# Electrode screening in the passive-layer bound for polarisation retention

A ferroelectric film in series with a dielectric layer carries a depolarisation field even when its electrodes are shorted. Requiring this field to stay below the coercive field $E_c$ limits the thickness of the layer. We derive the limit first for **ideal electrodes**, which hold their charge in sheets of zero thickness, and then for electrodes that spread it over a finite depth.

## The stack and the premises

Let $z$ run normal to the stack. The bottom electrode fills $z<0$. Above it lie the film (thickness $d_f$, relative permittivity $\varepsilon_f$) and the layer ($d_i$, $\varepsilon_i$). The top electrode fills $z>L=d_f+d_i$. Equations are in SI units, and the premises are these:

- The stack is laterally infinite and uniform, so all fields point along $z$.
- The switchable polarisation is held at the remanence $P_r$, directed along $+z$. The permittivity $\varepsilon_f$ describes the remaining linear response and excludes switching.
- Film and layer are insulators, with no free charge inside them or at their common interface.
- The electrodes are identical and there is no built-in voltage, so the short circuit puts their interiors at the same electrostatic potential.
- The retention criterion is the static condition $|E_f|<E_c$ on the field in the film.

Reversing the polarisation reverses every field, so both stored states obey the same bound.

By Gauss's law the displacement $D$ is the same in the film and in the layer, whose field is $E_i$:

$$D=\varepsilon_0\varepsilon_f E_f+P_r=\varepsilon_0\varepsilon_i E_i. \tag{1}$$

The short circuit requires

$$\int_{-\infty}^{\infty}E\,dz=0. \tag{2}$$

## Where the ideal electrode enters

Equation (1) makes no statement about the electrodes. The assumption enters when we evaluate the integral (2). An ideal electrode contains no field, so the integral reduces to $E_fd_f+E_id_i=0$. With Eq. (1) this becomes

$$E_fd_f+\frac{D\,s}{\varepsilon_0}=0, \tag{3}$$

where $s=s_i\equiv d_i/\varepsilon_i$. We call $s$ the *series length*: it is the width of the vacuum gap that would drop the same voltage as everything outside the film. Solving Eqs. (1) and (3) gives

$$E_f=-\frac{P_r\,s}{\varepsilon_0(d_f+\varepsilon_f s)},\qquad D=\frac{P_r\,d_f}{d_f+\varepsilon_f s}. \tag{4}$$

The field opposes the polarisation. Its magnitude rises monotonically with $s$ towards $P_r/(\varepsilon_0\varepsilon_f)$. If $P_r\le\varepsilon_0\varepsilon_fE_c$, the criterion therefore holds at any thickness. We take $P_r>\varepsilon_0\varepsilon_fE_c$ from here on, and $|E_f|<E_c$ rearranges to

$$s<s_c\equiv\frac{\varepsilon_0E_c\,d_f}{P_r-\varepsilon_0\varepsilon_fE_c}. \tag{5}$$

The length $s_c$ is a budget set by the film. Ideal electrodes leave all of it to the layer, which gives the passive-layer bound

$$d_i<d_0\equiv\frac{\varepsilon_0\varepsilon_i\,d_fE_c}{P_r-\varepsilon_0\varepsilon_fE_c}. \tag{6}$$

## Dropping the assumption

Describe each electrode by linear Thomas–Fermi screening. Its electrons are degenerate and respond to the local potential. Their density of states $g$, per unit volume and energy, is constant over the energy range involved. They move in a background of relative permittivity $\varepsilon_m$.

Measure the potential $\phi$ from its value deep inside the electrode, and let $e$ be the elementary charge. A potential $\phi$ shifts the electron levels by $-e\phi$. At fixed Fermi level it adds $ge\phi$ electrons per unit volume, so the charge density is $\rho=-e^2g\phi$. Poisson's equation then reads

$$\frac{d^2\phi}{dz^2}=\frac{\phi}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon_0\varepsilon_m}{e^2g}}, \tag{7}$$

which defines the screening length $\lambda$.

In the top electrode the decaying solution is $\phi=\phi_s\exp[-(z-L)/\lambda]$, and the field at the surface is $\phi_s/\lambda$. The charge is now distributed through a volume, so the displacement is continuous at the surface: $\varepsilon_0\varepsilon_m\phi_s/\lambda=D$. Hence

$$\phi_s=\frac{D\lambda}{\varepsilon_0\varepsilon_m}. \tag{8}$$

Integrating $\rho$ over this electrode gives a charge $-D$ per unit area, as Gauss's law demands. Integrating the field gives a voltage drop $\phi_s$.

In the bottom electrode the solution is $\phi=-\phi_s\exp(z/\lambda)$, which holds the charge $+D$. Its field also points along $+z$, so it contributes a second drop $\phi_s$ of the same sign. Equation (2) becomes

$$E_fd_f+\frac{D}{\varepsilon_0}\left(\frac{d_i}{\varepsilon_i}+\frac{2\lambda}{\varepsilon_m}\right)=0. \tag{9}$$

This is Eq. (3) with a larger series length:

$$s=s_i+s_e,\qquad s_e=\frac{2\lambda}{\varepsilon_m}. \tag{10}$$

Equations (4) and (5) thus carry over with the new $s$.

## The correction

The electrodes use up $s_e$ of the budget, and the layer gets the rest:

$$\boxed{d_i<d_{\max}=d_0-\frac{2\varepsilon_i\lambda}{\varepsilon_m}=d_0(1-\eta)} \tag{11}$$

The fractional correction is

$$\eta=\frac{s_e}{s_c}=\frac{2\lambda\,(P_r-\varepsilon_0\varepsilon_fE_c)}{\varepsilon_m\varepsilon_0E_c\,d_f}. \tag{12}$$

Because Eq. (11) is linear in $\lambda$, the first correction to the thickness limit is the whole correction within this model. It tightens the bound, and Eq. (6) returns as $\lambda\to0$. The fraction $\eta$ does not depend on the layer's permittivity. The condition for treating the electrodes as ideal is $s_e\ll s_c$.

The field, unlike the thickness limit, is nonlinear in $s_e$. Expanding Eq. (4) about $s_i$ gives the first-order increase

$$\Delta|E_f|\simeq\frac{P_r\,d_f\,s_e}{\varepsilon_0(d_f+\varepsilon_fs_i)^2}. \tag{13}$$

Subtracting the two values of Eq. (4) directly shows that this expression exceeds the full increase by the factor $1+\varepsilon_fs_e/(d_f+\varepsilon_fs_i)$.

## Size for Hf$_{0.5}$Zr$_{0.5}$O$_2$ with a TiON layer

Consider a model of a 10 nm Hf$_{0.5}$Zr$_{0.5}$O$_2$ film whose TiON interface layer is treated as an insulating dielectric. The following parameters are all assumed, so the results belong to the model:

- Film: $P_r$ = 20 µC/cm², $E_c$ = 1 MV/cm and $\varepsilon_f$ = 30.
- Layer: $\varepsilon_i$ = 40 and a trial thickness $d_i$ = 1.5 nm.
- Electrodes: $\lambda$ = 0.05 nm and $\varepsilon_m$ = 5.

Here $\varepsilon_0\varepsilon_fE_c$ = 2.66 µC/cm², which is below $P_r$, so the denominator of the bound is positive. The budget is $s_c$ = 0.0511 nm, and ideal electrodes allow a layer of up to $d_0$ = 2.04 nm.

The screening electrodes contribute $s_e$ = 0.0200 nm, equivalent to 0.800 nm of the layer. **The limit falls to 1.24 nm, a reduction of 39.2 %.** The screening length is just 0.50 % of the film thickness, but Eq. (12) compares it with the budget $s_c$, which is itself less than a hundredth of $d_f$.

The trial layer lies between the two limits. With ideal electrodes its depolarisation field is 0.761 MV/cm, which meets the criterion. With screening electrodes the field is 1.11 MV/cm, which violates it. Equation (13) estimates the increase as 0.365 MV/cm, against the full 0.346 MV/cm.

Adding $s_e$ to the series length in Eq. (4) acts like thickening the layer, as the plot of $|E_f|$ against $d_i$ shows for the 10 nm model film with ideal electrodes and with $\lambda$ = 0.05 nm, $\varepsilon_m$ = 5. The screening curve is the ideal one shifted by 0.800 nm towards thinner layers, so it starts from a finite field at $d_i=0$ and reaches $E_c$ at $d_{\max}$ instead of $d_0$. Any layer between these two limits meets the criterion with ideal electrodes and violates it with screening ones.

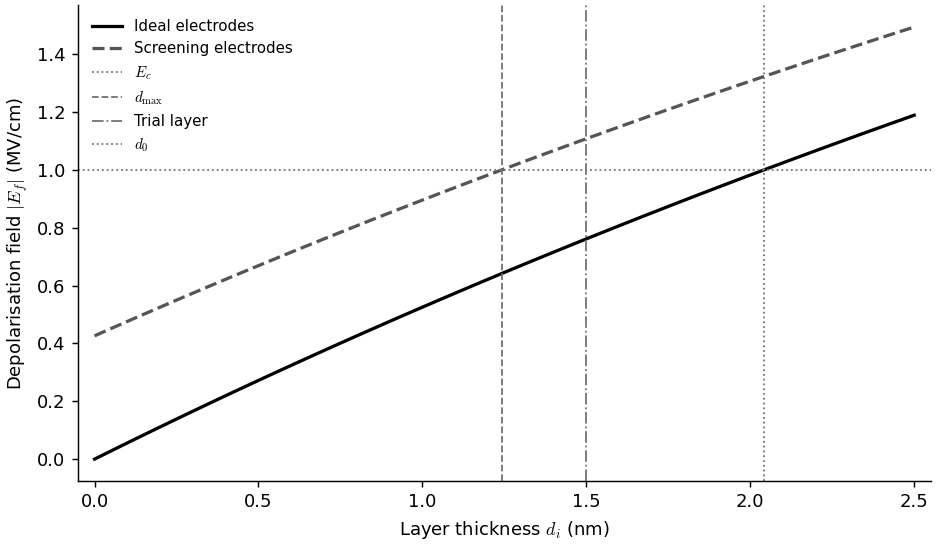

Each electrode drops $\phi_s$ = 0.193 V in this stack. The premise of a constant density of states must therefore hold within 0.193 eV on either side of the Fermi level.

The table adds two further assumed screening lengths, at the same $\varepsilon_m$.

| $\lambda$ (nm) | $\eta$ (%) | Thickness limit (nm) | Field magnitude with the trial layer (MV/cm) |
|---|---|---|---|
| 0 (ideal) | 0 | 2.04 | 0.761 |
| 0.025 | 19.6 | 1.64 | 0.939 |
| 0.05 | 39.2 | 1.24 | 1.11 |
| 0.1 | 78.4 | 0.442 | 1.42 |

## Consequences for stack design

**A minimum film thickness appears.** At fixed $P_r$, $E_c$ and $\varepsilon_f$, the budget shrinks in proportion to $d_f$ while $s_e$ stays constant. Equation (6) admits a sufficiently thin layer for any film. Equation (11) admits none unless

$$d_f>\frac{s_e\,(P_r-\varepsilon_0\varepsilon_fE_c)}{\varepsilon_0E_c}. \tag{14}$$

For $\lambda$ = 0.05 nm, the model film must be thicker than 3.92 nm even with the TiON removed. Replacing $s_e$ by $s_i+s_e$ gives the requirement with the trial layer in place, a film thicker than 11.3 nm.

**The series capacitance already contains the correction.** Under an applied voltage $V$, the right side of Eq. (3) becomes $V$. With the polarisation held fixed, Eq. (1) then gives a capacitance per unit area $C=dD/dV$ that obeys

$$\frac{\varepsilon_0}{C}=\frac{d_f}{\varepsilon_f}+s_i+s_e. \tag{15}$$

For stacks that differ in $d_f$ alone, the intercept of $\varepsilon_0/C$ at $d_f=0$ is the total series length $s_i+s_e$. The retention criterion is met when this intercept is smaller than $s_c$.